# Transverse shift of a circularly polarised beam in total reflection

A circularly polarised beam that is totally reflected leaves the plane of incidence sideways by a distance set by its wavelength, the angle of incidence and the reflection phases. This displacement is the Imbert–Fedorov shift. It follows from the rotational symmetry of a flat interface about its normal.

## Premises and conventions

- Glass of index $n_1$ fills $z<0$ and water of index $n_2<n_1$ fills $z>0$. Both are isotropic, nonmagnetic and lossless, with indices independent of frequency. Write $n=n_2/n_1$.
- Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$.
- The central wave vector in the glass is $\mathbf k_0=k_1(\sin\theta,0,\cos\theta)$, with $k_1=2\pi n_1/\lambda_0$ and vacuum wavelength $\lambda_0$. The plane of incidence is $xz$, and the shift is measured along $y$.
- The angle satisfies $\theta_c<\theta<\pi/2$, where $\sin\theta_c=n$.
- The beam is a long wave packet with amplitude $\mathbf a(\mathbf k)=g(\mathbf k)\,\mathbf u(\mathbf k)$. Here $\mathbf u$ is a smooth unit vector perpendicular to $\mathbf k$. The envelope $g$ is real, smooth, even in $k_y$ and normalised to $\int g^2\,d^3k=1$. It vanishes outside a small region around $\mathbf k_0$ in which every plane wave is totally reflected.
- The paraxial limit means that this region shrinks to $\mathbf k_0$.

For each wave vector with azimuth $\varphi$ about $z$, take

$$\hat{\mathbf s}=(-\sin\varphi,\cos\varphi,0),\qquad \hat{\mathbf p}=\hat{\mathbf s}\times\hat{\mathbf k}.$$

The reflected wave has $k_z$ reversed, the same $\hat{\mathbf s}$, and $\hat{\mathbf p}_r=\hat{\mathbf s}\times\hat{\mathbf k}_r$. Both triads $(\hat{\mathbf p},\hat{\mathbf s},\hat{\mathbf k})$ and $(\hat{\mathbf p}_r,\hat{\mathbf s},\hat{\mathbf k}_r)$ are right-handed. The incident polarisation at $\mathbf k_0$ is

$$\mathbf u=\frac{\hat{\mathbf p}+i\sigma\hat{\mathbf s}}{\sqrt2},\qquad \sigma=\pm1,$$

where $\sigma=+1$ means spin $+\hbar$ per photon along $\hat{\mathbf k}$. In these triads, equal coefficients $r_p=r_s$ preserve helicity.

## Step 1: what reflection conserves

Reflection acts on each plane wave as

$$\mathbf a_r(\mathbf k_r)=r_p(\hat{\mathbf p}\cdot\mathbf a)\,\hat{\mathbf p}_r+r_s(\hat{\mathbf s}\cdot\mathbf a)\,\hat{\mathbf s}.$$

In total reflection $|r_p|=|r_s|=1$, as Step 4 shows, so this map $\mathcal R$ preserves the norm: $\mathcal R^\dagger\mathcal R=1$. The coefficients do not depend on $\varphi$, and the unit vectors turn with $\mathbf k$. Hence $\mathcal R$ commutes with rotations about $z$.

A rotation by a small angle $\alpha$ changes $\mathbf a$ by $\alpha(-\partial_\varphi\mathbf a+\hat{\mathbf z}\times\mathbf a)$. Setting this equal to $-i\alpha J_z\mathbf a$ gives the generator

$$J_z=-i\partial_\varphi+i\hat{\mathbf z}\times .$$

The first term is orbital and the second is spin. In the paraxial limit $\hbar\langle J_z\rangle$ is the canonical angular momentum per photon about the normal. Because $\mathcal R$ commutes with $J_z$,

$$\langle J_z\rangle_r=\langle\mathbf a|\mathcal R^\dagger J_z\mathcal R|\mathbf a\rangle=\langle\mathbf a|\mathcal R^\dagger\mathcal R J_z|\mathbf a\rangle=\langle J_z\rangle_i .$$

## Step 2: the orbital part measures the displacement

By Parseval's theorem, the $y$ centroid of $|\mathbf E|^2$ is the mean of $i\partial_{k_y}$. It does not drift in time, because the mean of $k_y/k$ vanishes for even $g^2$. It can therefore be evaluated at $t=0$, before and after reflection alike.

Define $A_j=i\,\mathbf u^\dagger\partial_{k_j}\mathbf u$, which is real because $\mathbf u^\dagger\mathbf u=1$. Then

$$\langle y\rangle=\int g^2A_y\,d^3k+\frac i2\int\partial_{k_y}(g^2)\,d^3k=\int g^2A_y\,d^3k ,$$

since $g$ vanishes at the boundary. With $-i\partial_\varphi=-k_x(i\partial_{k_y})+k_y(i\partial_{k_x})$, the same integration by parts gives

$$\langle -i\partial_\varphi\rangle=\int g^2\left(-k_xA_y+k_yA_x\right)d^3k .$$

In the paraxial limit $g^2$ selects the values at the central wave vector, where $k_y=0$ and $k_x=k_1\sin\theta$. Writing $Y$ for the centroid,

$$Y=A_y,\qquad \langle L_z\rangle=-k_1Y\sin\theta .$$

These relations hold for the incident and the reflected packet, since reflection leaves $k_x$, $k_y$ and the envelope unchanged.

## Step 3: the spin part and the balance

For $\mathbf u=u_p\hat{\mathbf p}+u_s\hat{\mathbf s}$, the mean of $i\hat{\mathbf z}\times$ is

$$-i\,\hat{\mathbf z}\cdot(\mathbf u^*\times\mathbf u)=2\,\mathrm{Im}(u_p^*u_s)\,\hat k_z .$$

The incident beam has $2\,\mathrm{Im}(u_p^*u_s)=\sigma$ and $\hat k_z=\cos\theta$. The reflected beam has $u_p=r_p/\sqrt2$ and $u_s=i\sigma r_s/\sqrt2$, so its mean helicity is

$$\sigma_r=\sigma\,\mathrm{Re}(r_p^*r_s)=\sigma\cos\delta,\qquad \delta=\arg(r_p/r_s),$$

and its $\hat k_z$ is $-\cos\theta$. Conservation of $\langle J_z\rangle$ now reads

$$-k_1Y_i\sin\theta+\sigma\cos\theta=-k_1Y_r\sin\theta-\sigma_r\cos\theta .$$

Solving for the shift $\Delta Y=Y_r-Y_i$,

$$\boxed{\Delta Y=-\sigma\,\frac{\cot\theta}{k_1}\,(1+\cos\delta)}$$

Positive helicity moves toward $-y$, and negative helicity moves equally far toward $+y$.

## Step 4: the reflection phase

Let $q=\sqrt{\sin^2\theta-n^2}$. The field in the water decays as $e^{-k_1qz}$, so its normal wave number is $ik_1q$.

For $s$ polarisation, continuity of $E_y$ and $H_x$ gives

$$1+r_s=t_s,\qquad \cos\theta\,(1-r_s)=iq\,t_s .$$

For $p$ polarisation, let $t_p$ be the transmitted $H_y$ relative to the incident $H_y$. Continuity of $H_y$ and $E_x$ gives

$$1+r_p=t_p,\qquad n^2\cos\theta\,(1-r_p)=iq\,t_p .$$

Eliminating $t_s$ and $t_p$,

$$r_s=\frac{\cos\theta-iq}{\cos\theta+iq},\qquad r_p=\frac{n^2\cos\theta-iq}{n^2\cos\theta+iq}.$$

Each is a number divided by its complex conjugate, so both moduli are 1, as used in Step 1. The phases are $-2\arctan(q/\cos\theta)$ and $-2\arctan[q/(n^2\cos\theta)]$. The tangent subtraction formula gives

$$\tan\frac\delta2=-\frac{q\cos\theta\,(1-n^2)}{n^2\cos^2\theta+q^2}=-\frac{q\cos\theta}{\sin^2\theta},$$

because $n^2\cos^2\theta+q^2=(1-n^2)\sin^2\theta$. With $1+\cos\delta=2/[1+\tan^2(\delta/2)]$,

$$1+\cos\delta=\frac{2\sin^4\theta}{\sin^4\theta+q^2\cos^2\theta}=\frac{2\sin^4\theta}{\sin^2\theta-n^2\cos^2\theta}.$$

The magnitude of the shift is therefore

$$|\Delta Y|=\frac{2\sin^3\theta\cos\theta}{k_1(\sin^2\theta-n^2\cos^2\theta)} .$$

## Two limits

**Critical angle.** Take the paraxial limit first, then let $\theta\to\theta_c$ from above. Then $q\to0$, both coefficients tend to 1 and $\delta\to0$. Helicity is preserved, and $|\Delta Y|\to2\cot\theta_c/k_1$.

**Perfect conductor.** Replace the water by a perfect conductor. Vanishing tangential electric field requires $1+r_s=0$ and $\cos\theta\,(1-r_p)=0$. Thus $r_s=-1$, $r_p=1$ and $\delta=\pi$. The helicity reverses, the normal component of spin is unchanged, and the shift is zero.

## Check by direct differentiation

The centroids can also be found without the conservation law. Choose $\mathbf u=(\hat{\mathbf p}+i\sigma\hat{\mathbf s})/\sqrt2$ throughout the incident packet. At $k_y=0$, a change in $k_y$ alters $\varphi$ but leaves $\theta$ and $k$ stationary, so $\partial_{k_y}=(k_1\sin\theta)^{-1}\partial_\varphi$. Differentiating the unit vectors gives

$$Y_i=\frac{\sigma\cot\theta}{k_1},\qquad Y_r=-\frac{\sigma\cos\delta\cot\theta}{k_1}.$$

Their difference is the boxed result.

## Numerical illustration: glass against immersion water

Consider a model immersion optic for wafer inspection, with oxide glass in contact with water. The assumed indices are $n_1=$ 1.46 and $n_2=$ 1.33. The vacuum wavelength is 532 nm and the angle of incidence is 70°.

1. The critical angle is 65.6°, so the central wave is totally reflected. The envelope is taken narrow enough that all its plane waves are too.
2. The wave number in the glass is $k_1=$ 17.2 µm⁻¹.
3. The relative phase is $\delta=$ −10.2°, which gives $1+\cos\delta=$ 1.984.
4. The shift has magnitude $|\Delta Y|=$ 41.9 nm.

For $\sigma=+1$ the reflected centroid moves by this distance toward $-y$. Switching to $\sigma=-1$ moves the reflected spot, relative to the incident centroid, by 83.8 nm in total toward $+y$.

The two helicities shift by equal distances in opposite directions, and both shifts shrink to zero as the beam approaches grazing incidence. The curves show $\Delta Y$ against $\theta$ from just above the critical angle, with $n_1=$ 1.46, $n_2=$ 1.33 and $\lambda_0=$ 532 nm held fixed. The vertical line marks the angle of the example, 70°.

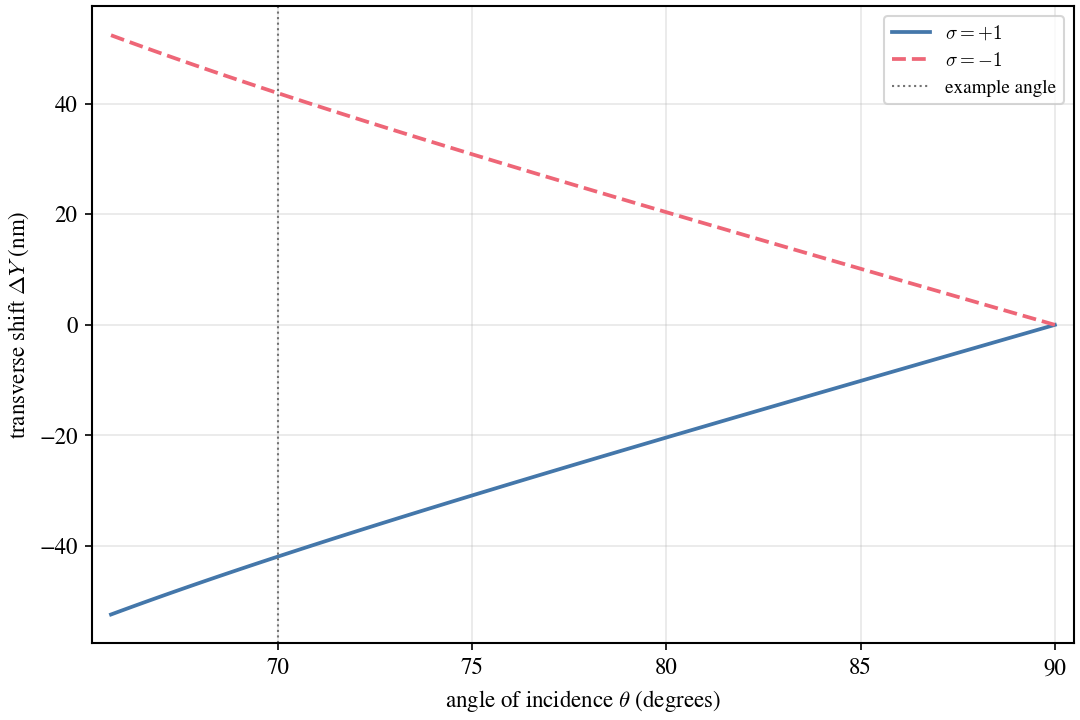

